# Second-order Born–Oppenheimer Hamiltonian: electrons that follow without delay

## The result and the assumption

Let nuclei of mass $M$ and momentum $\mathbf P$ carry electronic states $|n\rangle$ of energy $E_n(\mathbf R)$. The superadiabatic subspace is the electronic ground state dressed with the admixture of excited states that nuclear motion induces. On it, to second order,

$$H_{\rm eff}=\frac{(\mathbf P-\mathbf A)^2}{2M}+E_0+\frac{\hbar^2}{2M}\sum_{n\ne0}|\mathbf d_{n0}|^2-\frac{\hbar^2}{M^2}\sum_{n\ne0}\frac{|\mathbf P\cdot\mathbf d_{n0}|^2}{E_n-E_0},\tag{1}$$

with $\mathbf A=i\hbar\langle0|\nabla0\rangle$ and $\mathbf d_{n0}=\langle n|\nabla0\rangle$. The third term is the diagonal correction. The fourth is the mass term: for one coordinate it equals $-P^2\delta M/2M^2$, the first-order effect of a position-dependent mass increase $\delta M=2\hbar^2\sum_{n\ne0}|d_{n0}|^2/(E_n-E_0)$.

The denominators in (1) contain electronic gaps and no nuclear energy. This expresses an assumption: the admixture follows the position and velocity of the nuclei without delay. For one bond coordinate and two real electronic states, under the premises below, dropping it shifts a vibrational level at order $(m/M)^2$, where $m$ is the electron mass.

## Premises

- There is one bond coordinate $R$, with reduced mass $M$ and no rotation. A prime means $\partial_R$, and $v=P/M$.
- There are two real electronic states, so $A=0$. The coupling $d=\langle1|\partial_R0\rangle$ and the gap $\Delta=E_1-E_0>0$ are smooth.
- The level $E$ is bound in a single well of $E_0$ and lies below the minimum of $E_1$.
- Orders are formal powers of $\hbar$ at fixed $M$, $P$, $E_n$ and $d$. With lengths in Bohr radii, energies in units of the hartree $E_h$ and momenta in units of $\sqrt{ME_h}$, each $\hbar$ becomes $\sqrt{m/M}$.

## Where the assumption enters

Insert $\Psi=\chi_0(R)|0\rangle+\chi_1(R)|1\rangle$ into the Schrödinger equation and project on the two states:

$$h_0\chi_0+B^\dagger\chi_1=E\chi_0,\qquad B\chi_0+(h_0+\Delta)\chi_1=E\chi_1,$$

$$h_0=\frac{P^2}{2M}+E_0+\frac{\hbar^2d^2}{2M},\qquad B=-\frac{i\hbar}{2M}(Pd+dP).$$

Define $N=h_0-E$ and $G=(\Delta+N)^{-1}$. The inverse exists because $E$ lies below $E_1$ everywhere. Then $\chi_1=-GB\chi_0$, and

$$(h_0-B^\dagger GB)\chi_0=E\chi_0.\tag{2}$$

**The assumption is the replacement $G\to1/\Delta$.** With $Y=\Delta^{-1}B$ it gives the local relation $\chi_1=-Y\chi_0$ and the Hamiltonian

$$H_2=h_0-Y^\dagger\Delta Y.\tag{3}$$

Moving $1/\Delta$ through the momentum splits $Y$ into anti-Hermitian and Hermitian parts:

$$Y=-iU+g,\qquad U=\frac{\hbar}{2M}(Pf+fP),\qquad f=\frac d\Delta,\qquad g=-\frac{\hbar^2f\Delta'}{2M\Delta}.\tag{4}$$

The classical counterpart of $U$ is the admixture amplitude $u=\hbar fv$. To leading order the last term of (3) is therefore $-\Delta u^2$, the mass term of (1). Its ratio to the diagonal correction is $-4K/\Delta$, with $K=Mv^2/2$. Both are thus of order $m/M$ when the kinetic energy is of the order of the gap.

Equation (3) also fixes the operator ordering of the mass term. Another Hermitian ordering would move terms of order $\hbar^4$ between $H_2$ and the correction below.

## The first correction

Applying the resolvent identity twice gives

$$G=\Delta^{-1}-\Delta^{-1}N\Delta^{-1}+\Delta^{-1}NGN\Delta^{-1}.$$

The operator in (2) is then $H_2+Z$, with

$$Z=Y^\dagger NY-Y^\dagger NGNY.$$

Let $\chi$ be a normalised eigenfunction of $H_2$ with eigenvalue $E^{(2)}$, and evaluate $Z$ at that energy. Then $N\chi=Y^\dagger\Delta Y\chi$, so

$$NY\chi=C\chi+YY^\dagger\Delta Y\chi,\qquad C=[h_0,Y].$$

Since $Y$ is of order $\hbar$ and a commutator adds one power, these two terms are of orders $\hbar^2$ and $\hbar^3$. Hence $Z\chi$ is of order $\hbar^3$. With level spacings of order $\hbar$, the second-order effect of $Z$ is $O(\hbar^5)$, and its energy dependence enters at $\hbar^6$. Each further factor $N$ adds another commutator, so $G$ may be replaced by $1/\Delta$ inside $Z$. The shift $\delta E=E-E^{(2)}$ is

$$\delta E=\mathrm{Re}\langle Y^\dagger YY^\dagger\Delta Y\rangle-\langle C^\dagger\Delta^{-1}C\rangle+\mathrm{Re}\langle Y^\dagger C\rangle+O(\hbar^5).\tag{5}$$

We evaluate (5) by semiclassical correspondence. To leading order a commutator becomes $i\hbar$ times the Poisson bracket $\{a,b\}=\partial_Ra\,\partial_Pb-\partial_Pa\,\partial_Rb$. In particular $[h_0,a]\to-i\hbar\dot a$, where the dot is the time derivative along the classical orbit of energy $E$ in the potential $E_0$. An expectation value becomes the time average over that orbit, written with an overbar.

With $Y\to-iu$ and $C\to-\hbar\dot u$, the first two terms of (5) become the averages of $\Delta u^4$ and $-\hbar^2\dot u^2/\Delta$. For the third, (4) gives

$$Y^\dagger C=U[h_0,U]+iU[h_0,g]-ig[h_0,U]+O(\hbar^5).$$

The Hermitian part of $U[h_0,U]$ is $\tfrac12[U,[h_0,U]]\to\tfrac12\hbar^2\{u,\dot u\}$. The next two terms become $\hbar(u\dot g-g\dot u)$. The total derivative of $ug$ averages to zero, so their average is that of $-2\hbar g\dot u$. Collecting terms,

$$\boxed{\;\delta E=\overline W+O(\hbar^5),\qquad W=\Delta u^4-\frac{\hbar^2\dot u^2}{\Delta}+\frac{\hbar^2}{2}\{u,\dot u\}-2\hbar g\dot u\;}\tag{6}$$

Newton's equation $M\dot v=-E_0'$ supplies the ingredients:

$$\dot u=\hbar\left(f'v^2-\frac{fE_0'}{M}\right),\qquad\{u,\dot u\}=\frac{\hbar^2}{M}\left[(2f'^2-ff'')v^2+\frac{f(fE_0')'}{M}\right].$$

Every term of $W$ is of order $\hbar^4$, that is $(m/M)^2$. They have three meanings:

- **Saturation.** For constant $d$, $\Delta$ and $E_0$, the two coupled equations give the shift $\tfrac12\Delta(1-\sqrt{1+4u^2})=-\Delta u^2+\Delta u^4-\dots$, which reproduces the first term. This series converges for $|u|<1/2$.
- **Delay.** The second term, divided by the mass term, is $(\hbar\dot u/\Delta u)^2$. This is the squared ratio of the electronic response time $\hbar/\Delta$ to the time $u/\dot u$ over which the admixture changes.
- **Recoil.** The last two terms carry a factor $1/M$ at fixed velocity and acceleration. They vanish for infinitely heavy nuclei on a prescribed path.

## The bottom of the well

For a fixed vibrational quantum number $k$, the orbit shrinks to the minimum $R_e$ as $\hbar\to0$. There $u=\dot u=0$, and the Poisson bracket is the surviving term of (6). With $M\omega^2=E_0''(R_e)$ and $M\overline{v^2}=(k+\tfrac12)\hbar\omega$, the leading order is

$$\delta E=\frac{\hbar^4d^2\omega^2}{2M\Delta^2},\qquad\frac{\delta E}{-\overline{\Delta u^2}}=-\frac{\hbar\omega}{(2k+1)\Delta},\tag{7}$$

with $d$ and $\Delta$ taken at $R_e$. This shift is independent of $k$ and cancels from the level spacings at this order. Relative to the mass term it is of order $\sqrt{m/M}$, because the kinetic energy of a low level is itself of order $\hbar$.

## Size in a charge-transfer model of LiH

Take a covalent state Li–H and an ionic state Li$^+$H$^-$, assumed orthonormal and independent of $R$, with

$$H_{\rm el}=\frac{c_4}{R^4}\,\mathbb 1+\begin{pmatrix}0&J\\J&\xi\end{pmatrix},\qquad\xi=I-\frac{e^2}{4\pi\varepsilon_0R}.$$

The assumed parameters are a charge-transfer energy $I$ = 4.5 eV, a coupling $J$ = 0.6 eV and a repulsion coefficient $c_4$ = 15 eV Å$^4$. All numbers below belong to this model. The masses 7.016 amu and 1.008 amu give $M$ = 0.881 amu. Diagonalising $H_{\rm el}$, with the sign of $|1\rangle$ chosen to make $d$ positive, gives

$$\Delta=\sqrt{\xi^2+4J^2},\qquad E_0=\frac{c_4}{R^4}+\frac{\xi-\Delta}{2},\qquad d=\frac{J\xi'}{\Delta^2}.$$

The minimum lies at $R_e$ = 1.62 Å, where $\Delta$ = 4.56 eV and $\hbar\omega$ = 0.215 eV. The ionic weight $(1-\xi/\Delta)/2$ is 0.98 there. It falls to 1/2 at the crossing $\xi=0$, at $R_c$ = 3.20 Å. At the crossing the gap takes its smallest value, 1.2 eV, and $\delta M$ is 4.4 electron masses.

For the lowest level, (7) gives $\delta E$ = 0.0011 cm$^{-1}$, which is 4.7 % of the magnitude of its mass term.

The table gives the orbit averages for a level at each of three energies. All three lie below the zero of $H_{\rm el}$, while $E_1>0$, so the premise on $E$ holds.

| Energy above the minimum (eV) | Outer turning point (Å) | Diagonal correction (cm$^{-1}$) | Mass term (cm$^{-1}$) | $\delta E$ from (6) (cm$^{-1}$) | Magnitude of $\delta E$ over mass term (%) |
|---|---|---|---|---|---|
| 0.1 | 1.78 | 0.526 | −0.0226 | 0.0013 | 5.5 |
| 1.0 | 2.38 | 1.45 | −0.494 | 0.0064 | 1.3 |
| 2.0 | 3.69 | 3.73 | −2.55 | 0.0031 | 0.12 |

The highest orbit passes through the crossing, where its admixture amplitude is $|u|$ = 0.019, and it has the largest mass term of the three. On this orbit $W$ is negative at $R_c$, where it equals −0.015 cm$^{-1}$, while its average is positive. It therefore takes both signs, and its contributions partly cancel in the average.

The cancellation in the average (6) can be followed in the figure, which shows $W$ and its saturation, delay and recoil parts between the turning points of the orbit 2.0 eV above the minimum. Recoil makes $W$ positive on the inner side of the crossing, while the negative delay term dominates at $R_c$ itself. The time average, $\delta E$ = 0.0031 cm$^{-1}$, is much smaller than the peak of $W$.

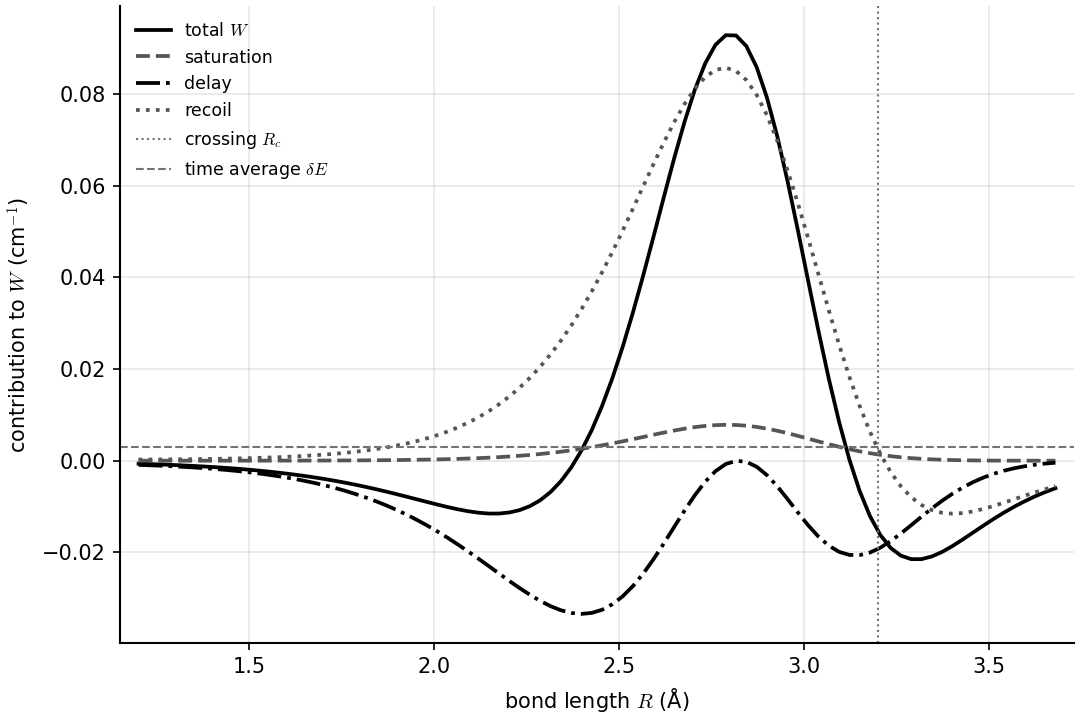

On all three orbits, dropping the assumption changes the level by less than a tenth of the mass term. The fraction is largest on the lowest orbit, where the mass term is smallest and $\delta E$ approaches the finite value in (7).